\section*{Pressure drop along the annulus around a wafer load}

\subsection*{1. Result}

Gas flows along a hot-wall tube of inner radius $R_o$, around a coaxial wafer load of radius $R_i$ and length $L$. The pressure is $p_1$ at the upstream end of the load and $p_2$ at the downstream end. For a molar rate $F$,
\begin{equation}
p_1^2-p_2^2=\frac{16\,\mu L F R_g T}{\pi K},
\label{eq:result}
\end{equation}
\begin{equation}
K=R_o^4-R_i^4-\frac{(R_o^2-R_i^2)^2}{\ln(R_o/R_i)} .
\label{eq:K}
\end{equation}
Here $\mu$ is the dynamic viscosity, $R_g$ the molar gas constant and $T$ the absolute temperature. $K$ has the dimension of length to the fourth power.

\subsection*{2. Premises and conventions}

\begin{itemize}
\item Geometry: the load is a smooth, impermeable cylinder, coaxial with the tube. No gas flows between the wafers. Boat and supports are left out.
\item Coordinates: $z$ runs downstream from $z=0$ to $z=L$; $r$ is the distance from the axis.
\item Gas: ideal, isothermal, with $\mu$ independent of pressure.
\item Flow: steady, laminar, axisymmetric, without swirl. The axial velocity is $v(r,z)$. The developed profile holds over the whole length $L$.
\item Continuum with no slip: $v=0$ at $r=R_i$ and $r=R_o$.
\item Forces: inertia, gravity and viscous terms containing axial derivatives of $v$ are dropped. The pressure is uniform over each cross-section, $p=p(z)$.
\item No reaction and no leak: $F$ is the same at every $z$.
\end{itemize}

Abbreviations:
\begin{equation}
G=-\frac{dp}{dz},\qquad D=R_o^2-R_i^2,\qquad \ell=\ln\frac{R_o}{R_i}.
\end{equation}
For downstream flow $G>0$. $G$ may depend on $z$, but not on $r$.

\subsection*{3. Force balance on a ring}

Take a ring of gas between $r$ and $r+dr$, of length $dz$. The net pressure force in the $+z$ direction is
\begin{equation}
2\pi r\,dr\,[p(z)-p(z+dz)]=2\pi r\,G\,dr\,dz .
\end{equation}
The gas outside a cylindrical surface exerts the axial stress $\tau=\mu\,\partial v/\partial r$ on the gas inside it. The net viscous force on the ring is the difference between its outer and inner surfaces:
\begin{equation}
2\pi\,dz\,\big[(r\tau)_{r+dr}-(r\tau)_r\big]
=2\pi\,\frac{\partial (r\tau)}{\partial r}\,dr\,dz .
\end{equation}
Without inertia the two forces add to zero. Division by $2\pi r\,dr\,dz$ gives
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\mu\frac{\partial v}{\partial r}\right)=-G .
\label{eq:ode}
\end{equation}

\subsection*{4. Velocity profile}

Multiply \eqref{eq:ode} by $r/\mu$ and integrate over $r$ at fixed $z$:
\begin{equation}
r\frac{\partial v}{\partial r}=-\frac{G r^2}{2\mu}+C_1 .
\end{equation}
Divide by $r$ and integrate again, with $R_i$ as the reference length in the logarithm:
\begin{equation}
v=-\frac{G r^2}{4\mu}+C_1\ln\frac{r}{R_i}+C_2 .
\end{equation}
At $r=R_i$ the logarithm vanishes, so no slip gives
\begin{equation}
C_2=\frac{G R_i^2}{4\mu}.
\end{equation}
At $r=R_o$, no slip then gives
\begin{equation}
0=-\frac{G D}{4\mu}+C_1\ell
\quad\Rightarrow\quad
C_1=\frac{G D}{4\mu\ell}.
\end{equation}
Hence
\begin{equation}
v=\frac{G}{4\mu}\left[R_i^2-r^2+\frac{D}{\ell}\ln\frac{r}{R_i}\right].
\label{eq:v}
\end{equation}

\textbf{Sign.} Put $s=\ln r$. Then \eqref{eq:ode} becomes $\partial^2v/\partial s^2=-Gr^2/\mu<0$. So $v$ is strictly concave in $s$ and zero at both walls; it is positive between them.

\textbf{Maximum.} Setting $\partial v/\partial r=0$ in \eqref{eq:v} gives
\begin{equation}
r_m^2=\frac{D}{2\ell}.
\end{equation}

\textbf{Wall forces.} The drag stresses on load and tube, both counted positive downstream, are
\begin{equation}
\tau_i=\frac{G(r_m^2-R_i^2)}{2R_i},\qquad
\tau_o=\frac{G(R_o^2-r_m^2)}{2R_o}.
\end{equation}
Their sum per unit length is
\begin{equation}
2\pi R_i\tau_i+2\pi R_o\tau_o=\pi D G .
\end{equation}
This equals the pressure force per unit length on the annular cross-section, as the overall balance requires.

\subsection*{5. Volumetric flow}

The local volumetric rate is
\begin{equation}
Q=2\pi\int_{R_i}^{R_o}v\,r\,dr .
\end{equation}
Two integrals are needed. The polynomial part is
\begin{equation}
\int_{R_i}^{R_o}(R_i^2-r^2)\,r\,dr
=\frac{R_i^2D}{2}-\frac{R_o^4-R_i^4}{4}
=-\frac{D^2}{4},
\end{equation}
where $R_o^4-R_i^4=D(R_o^2+R_i^2)$ was used. Integration by parts gives the logarithmic part:
\begin{equation}
\int_{R_i}^{R_o}r\ln\frac{r}{R_i}\,dr
=\frac{R_o^2\ell}{2}-\frac{1}{2}\int_{R_i}^{R_o}r\,dr
=\frac{R_o^2\ell}{2}-\frac{D}{4}.
\end{equation}
Multiply the second integral by $D/\ell$ and add the first:
\begin{equation}
-\frac{D^2}{4}+\frac{DR_o^2}{2}-\frac{D^2}{4\ell}
=\frac{D(R_o^2+R_i^2)}{4}-\frac{D^2}{4\ell}
=\frac{K}{4}.
\end{equation}
The factor in front is $2\pi\,G/(4\mu)$. Therefore
\begin{equation}
Q=\frac{\pi K}{8\mu}\,G .
\label{eq:Q}
\end{equation}
Since $v>0$ between the walls, $Q>0$ and hence $K>0$.

\subsection*{6. From volumetric to molar flow}

The molar concentration is $p/(R_gT)$, uniform over a cross-section. Thus
\begin{equation}
F=\frac{pQ}{R_gT}
=-\frac{\pi K}{8\mu R_gT}\,p\frac{dp}{dz}.
\label{eq:F}
\end{equation}
$F$ is constant along $z$; $Q$ grows as $p$ falls.

\textbf{Continuity at every point.} By \eqref{eq:v}, the local molar flux density $pv/(R_gT)$ is proportional to $pG$ times a function of $r$. By \eqref{eq:F}, $pG$ is constant. The axial flux density therefore does not change with $z$, and continuity is met with zero radial velocity.

\subsection*{7. Integration along the load}

Separate the variables in \eqref{eq:F}:
\begin{equation}
-p\,dp=\frac{8\mu F R_gT}{\pi K}\,dz .
\end{equation}
All factors on the right are constant. Integrate from $(0,p_1)$ to $(L,p_2)$:
\begin{equation}
\frac{p_1^2-p_2^2}{2}=\frac{8\mu LFR_gT}{\pi K}.
\end{equation}
Multiplication by 2 gives \eqref{eq:result}.

Write $S$ for the right-hand side of \eqref{eq:result}. Integration from $z$ to $L$ instead gives the pressure profile
\begin{equation}
p(z)=\sqrt{p_2^2+S\left(1-\frac{z}{L}\right)} .
\end{equation}

\subsection*{8. Explicit drop}

With the downstream pressure held fixed,
\begin{equation}
\Delta p=p_1-p_2=\sqrt{p_2^2+S}-p_2=\frac{S}{p_1+p_2}.
\label{eq:dp}
\end{equation}
Consequences:
\begin{itemize}
\item With $\bar p=(p_1+p_2)/2$, the drop is $\Delta p=8\mu LFR_gT/(\pi K\bar p)$. This is the constant-density formula with the volumetric rate taken at $\bar p$.
\item Since $p_1>p_2$, one has $\Delta p<S/(2p_2)$. Using the downstream density everywhere overestimates the drop.
\item $S$ is proportional to $F$, and \eqref{eq:dp} is strictly concave in $S$ and zero at $S=0$. Doubling $F$ at fixed $p_2$ less than doubles $\Delta p$.
\end{itemize}

\subsection*{9. Two limits of $K$}

\textbf{Vanishing load radius.} For $R_i\to0$ the logarithm diverges and $K\to R_o^4$. Equation \eqref{eq:Q} becomes the Hagen--Poiseuille law $Q=\pi R_o^4G/(8\mu)$.

\textbf{Narrow gap.} Let $h=R_o-R_i$ and $R_m=(R_o+R_i)/2$. Then
\begin{equation}
D=2R_mh,\qquad R_o^4-R_i^4=4R_m^3h+R_mh^3,
\end{equation}
\begin{equation}
\ell=\ln\frac{1+h/(2R_m)}{1-h/(2R_m)}
=\frac{h}{R_m}\left[1+\frac{h^2}{12R_m^2}+O\!\left(\frac{h^4}{R_m^4}\right)\right].
\end{equation}
The quotient in $K$ is therefore
\begin{equation}
\frac{D^2}{\ell}=4R_m^3h-\frac{R_mh^3}{3}+O\!\left(\frac{h^5}{R_m}\right).
\end{equation}
The terms in $R_m^3h$ cancel, leaving
\begin{equation}
K=\frac{4}{3}R_mh^3+O\!\left(\frac{h^5}{R_m}\right).
\label{eq:narrow}
\end{equation}
At fixed $R_m$, halving a narrow gap multiplies $S$ by 8 to leading order.

\subsection*{10. Test of the inertia premise}

Let $A=\pi D$ be the flow area, $m$ the molecular mass, $k_B$ the Boltzmann constant and $\rho=mp/(k_BT)$ the mass density. The area-mean velocity is $u=FR_gT/(pA)$. The axial momentum flux per unit area is
\begin{equation}
J=\frac{1}{A}\int\rho v^2\,dA=\beta\rho u^2,\qquad
\beta=\frac{A\int v^2\,dA}{\left(\int v\,dA\right)^2}.
\end{equation}
The shape of $v(r)$ does not change with $z$, so $\beta$ is constant. Since $\rho\propto p$ and $u\propto1/p$, $J\propto1/p$ and $dJ/dz=-(J/p)\,dp/dz$. The dropped inertia term, relative to the driving gradient, is
\begin{equation}
\varepsilon=\frac{dJ/dz}{-dp/dz}=\frac{J}{p}=\frac{\beta m u^2}{k_BT}.
\label{eq:eps}
\end{equation}
It is evaluated on the viscous solution. It scales as $1/p^2$ and is largest at the downstream end.

\subsection*{11. Test of the no-slip premise}

Replace the annulus by a plane gap of width $h$, with $y$ measured from one wall. Let the gas slip at each wall with speed $\lambda$ times the inward normal derivative of $v$. The slip length is set equal to the viscosity-based mean free path, defined by
\begin{equation}
\lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}} .
\end{equation}
The plane force balance $\mu v''=-G$ with these wall conditions gives
\begin{equation}
v=\frac{G}{2\mu}\,[\,y(h-y)+\lambda h\,].
\end{equation}
Integration over the gap gives the flow per unit width:
\begin{equation}
\int_0^h v\,dy=\frac{Gh^3}{12\mu}\left(1+\frac{6\lambda}{h}\right).
\end{equation}
Apply the bracket as a factor to \eqref{eq:Q}. The product $\lambda p$ is constant at fixed $T$, so define $c=6\lambda p/h$. Equation \eqref{eq:F} then becomes
\begin{equation}
-(p+c)\frac{dp}{dz}=\frac{S}{2L}.
\end{equation}
Integration over $L$ and completion of the square give
\begin{equation}
\Delta p_{\rm slip}=\sqrt{(p_2+c)^2+S}-(p_2+c).
\label{eq:slip}
\end{equation}
The right-hand side decreases as $c$ grows. In this estimate slip lowers the drop.

\subsection*{12. Illustration: nitrogen purge around 200 mm wafers}

\textbf{Conditions.} Wafer diameter 200 mm, so $R_i=$ 100 mm. Tube inner radius $R_o=$ 120 mm. Load length $L=$ 0.8 m. Temperature $T=$ 900 K. Downstream pressure $p_2=$ 1 Torr, that is 133.3 Pa. Nitrogen rate $F=$ 0.001 mol/s, molecular mass 28 amu. The viscosity is an assumed model parameter, $\mu=$ 40 $\mu$Pa\,s; the results below are those of this model gas.

\textbf{Geometry factor.} Equation \eqref{eq:K} gives $K=$ 117.4 cm$^4$. The leading term of \eqref{eq:narrow} gives 117.3 cm$^4$; the two agree within one part in a thousand.

\textbf{Pressure drop.} Equation \eqref{eq:result} gives $S=$ 1039 Pa$^2$. Hence
\begin{itemize}
\item upstream pressure $p_1=$ 137.2 Pa;
\item drop $\Delta p=$ 3.84 Pa, or 28.8 mTorr;
\item drop relative to $p_2$: 2.88 per cent.
\end{itemize}

\textbf{Inertia.} The mean velocity at the downstream end is $u=$ 4.06 m/s. Integration of the profile gives $\beta=$ 1.20. Equation \eqref{eq:eps} then gives $\varepsilon=$ 74 parts per million at its largest. On this measure, dropping inertia is consistent with the solution.

\textbf{Slip.} At $p_2$ the mean free path is $\lambda=$ 0.194 mm, in a gap of 20 mm. The flow factor $1+6\lambda/h$ is 1.06. Equation \eqref{eq:slip} gives $\Delta p_{\rm slip}=$ 3.63 Pa, which is 5.4 per cent below the no-slip value.

The pressure drop $\Delta p$ along the load is plotted against the downstream pressure $p_2$, without and with slip and in the downstream-density estimate $S/(2p_2)$, for fixed $F=$ 0.001 mol/s, $T=$ 900 K, $L=$ 0.8 m, $R_i=$ 100 mm, $R_o=$ 120 mm and $\mu=$ 40 $\mu$Pa\,s. At high $p_2$ the three curves draw together. Towards low $p_2$ the estimate rises increasingly above the no-slip drop, while slip lowers the drop by a growing fraction.

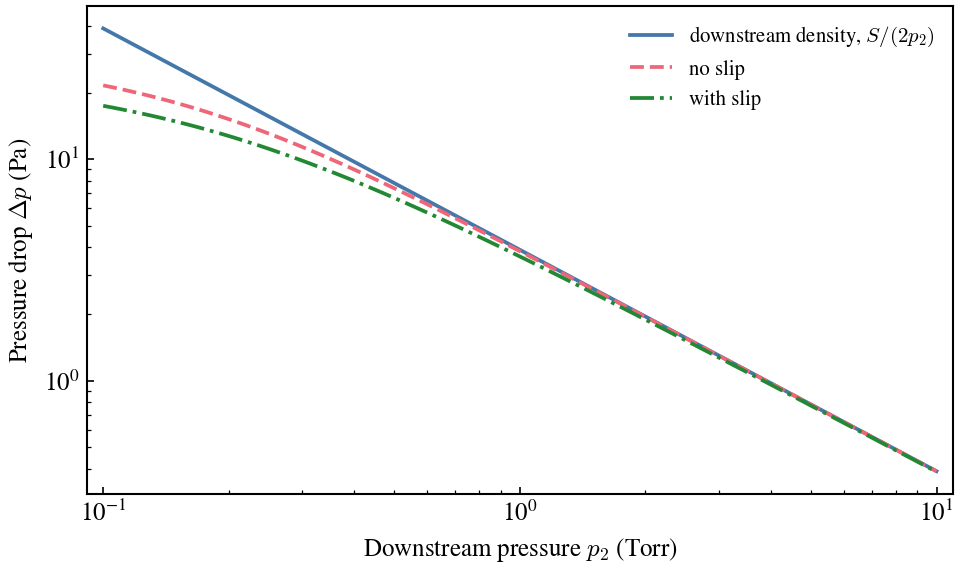

Under the no-slip premises of Section 2, the pressure drop along the load is 3.84 Pa.